# How radio-frequency pickup shifts a floating probe

A Langmuir probe in an argon plasma draws no mean current. Let $V(t)$ be the potential at the sheath edge minus the probe potential, with

$$V(t)=\bar V+V_1\cos\omega t .$$

Here $V_1$ is an amplitude, and $e>0$ is the elementary charge. The premises are:

- Electrons at the sheath edge are Maxwellian, with density $n_s$ and temperature $T_e$. They cross the sheath in a time much shorter than the rf period.
- Singly charged ions of mass $M$ arrive at the constant Bohm flux $n_s\sqrt{kT_e/M}$.
- Both fluxes cross the same area, the probe emits no electrons, and $V(t)\ge 0$ throughout the cycle.

## 1. Which groups can matter?

**Predict:** do $n_s$ and $\omega$ affect $\bar V$?

They do not. Both fluxes are proportional to $n_s$, and a cycle average of a function of $\omega t$ does not contain $\omega$. This leaves $\bar V, V_1, kT_e, e, M, m$, where $m$ is the electron mass. These six quantities are built from three independent dimensions (energy, charge, mass), so there are three groups:

$$y=\frac{e\bar V}{kT_e},\qquad a=\frac{eV_1}{kT_e},\qquad \mu=\frac{M}{m}.$$

The retarded electron flux is $n_s\sqrt{kT_e/(2\pi m)}\,e^{-eV/kT_e}$. Equating its cycle average to the ion flux gives

$$\sqrt{\frac{\mu}{2\pi}}\;e^{-y}I_0(a)=1,\qquad I_0(a)=\frac1\pi\int_0^\pi e^{a\cos\theta}\,d\theta ,$$

$$\boxed{y=\Lambda+\ln I_0(a)},\qquad \Lambda=\tfrac12\ln\frac{\mu}{2\pi}.$$

The rf shift is $\Delta V=(kT_e/e)\ln I_0(a)$. It increases the drop, so the probe floats lower relative to the mean sheath-edge potential. It is independent of $M$.

## 2. Weak and strong pickup

**Predict:** what is the first power of $V_1$ in the shift?

Reversing the sign of $V_1$ shifts the phase by half a cycle, so odd powers vanish. From $I_0=1+a^2/4+a^4/64+\dots$,

$$\Delta V=\frac{eV_1^2}{4kT_e}\left(1-\frac{a^2}{16}+\dots\right),\qquad a\ll1 .$$

For $a\gg1$ the integral is dominated by $\theta$ near zero. Put $\theta=s/\sqrt a$, so that $a\cos\theta=a-s^2/2+s^4/(24a)+\dots$. The Gaussian average of $s^4$ is 3, hence

$$I_0(a)=\frac{e^a}{\sqrt{2\pi a}}\left(1+\frac1{8a}+\dots\right),$$

$$\Delta V=V_1-\frac{kT_e}{2e}\ln(2\pi a)+\frac{kT_e}{e}\,\frac1{8a}+\dots$$

## 3. Hot and cold electrons

**Predict:** at fixed $V_1$, does heating the electrons raise the shift?

Differentiation gives

$$\frac{d\,\Delta V}{d(kT_e/e)}=\ln I_0-a\frac{I_1}{I_0}.$$

The right side is zero at $a=0$. Its derivative with respect to $a$ is $-a(\ln I_0)''$, which is negative for $a>0$ because $(\ln I_0)''$ is the variance of $\cos\theta$ under the weight $e^{a\cos\theta}$. Heating therefore lowers the shift.

The total drop does the opposite. Its slope is $y-aI_1/I_0$. The premise $V(t)\ge0$ means $y\ge a$, and $I_1/I_0<1$ as a weighted mean of $\cos\theta$, so the slope is positive. The two regimes are

$$\bar V\simeq\frac{kT_e}{e}\Lambda+\frac{eV_1^2}{4kT_e}\ \text{(hot)},\qquad
\bar V\simeq V_1+\frac{kT_e}{2e}\ln\frac{\mu}{4\pi^2a}\ \text{(cold)}.$$

## 4. Light and heavy ions

At fixed $a$, the shift relative to the rf-free drop is

$$\frac{\ln I_0}{\Lambda}=\frac{2\ln I_0}{\ln\mu}\left(1+\frac{\ln2\pi}{\ln\mu}+\dots\right),\qquad \mu\to\infty .$$

Towards light ions, $y\ge a$ sets a bound:

$$\mu\ge2\pi\left[\frac{e^a}{I_0(a)}\right]^2\simeq
\begin{cases}2\pi(1+2a), & a\ll1\\ 4\pi^2a-\pi^2, & a\gg1.\end{cases}$$

## 5. Where are the crossovers?

**Predict:** where do the leading laws $a^2/4$ and $a$ meet?

1. **Quadratic to linear:** $a=4$, where the full $\ln I_0$ is 2.42.
2. **Shift equals rf-free drop:** $\ln I_0(a)=\Lambda$. For argon, $a=$ 6.51.
3. **Minimum drop reaches zero:** $a\simeq\mu/(4\pi^2)+1/4$. For argon, $a=$ 1845. The strong-pickup and cold regimes end here.

## 6. A probe with 10 V pickup

Take $V_1=$ 10 V across the sheath, $M=$ 39.948 amu and an assumed $kT_e=$ 3 eV. Then $a=$ 3.33, below all three crossovers.

**Predict:** which limiting form comes closer?

| Quantity | Value (V) |
|---|---|
| Rf-free drop | 14.0 |
| Shift, full formula | 5.58 |
| Shift, leading weak form | 8.33 |
| Shift, strong form through the logarithm | 5.44 |
| Shift, strong form with $1/(8a)$ | 5.55 |
| Mean drop $\bar V$ | 19.6 |
| Minimum drop $\bar V-V_1$ | 9.61 |

The strong form wins, although $a<4$: its logarithm is already included, whereas the crossover compares leading powers alone. The minimum drop is positive, as the premises require.

Why does the strong form win before the leading laws cross? The plot shows the shift and its limiting forms against $V_1$, with $kT_e$ held at 3 eV. The two leading laws meet only at 12 V, well above the full curve, while the strong form with its logarithm already runs close to that curve at 10 V.

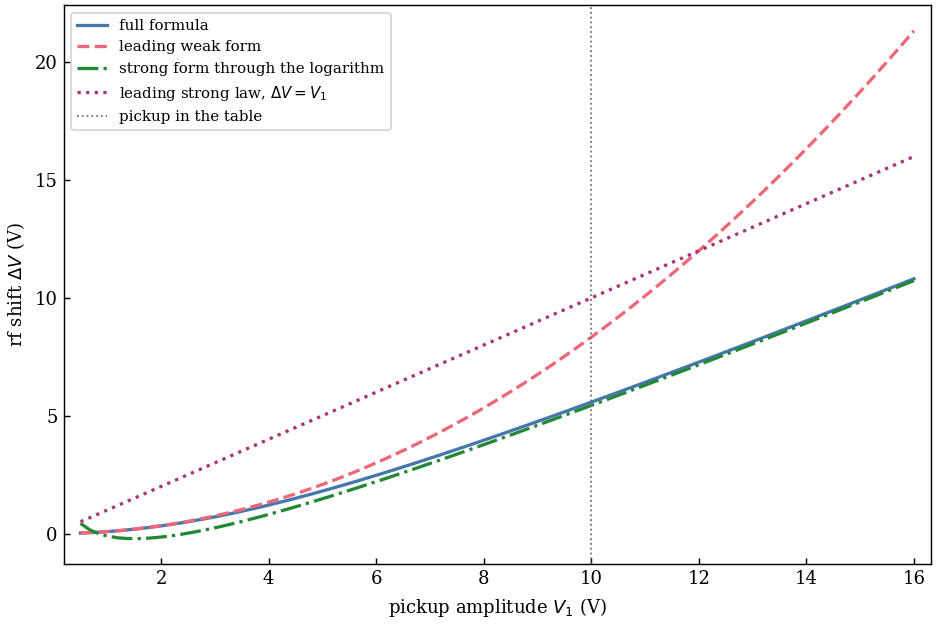

Adding the rf-free drop to the measured floating potential would place the mean sheath-edge potential 5.58 V too low in this model.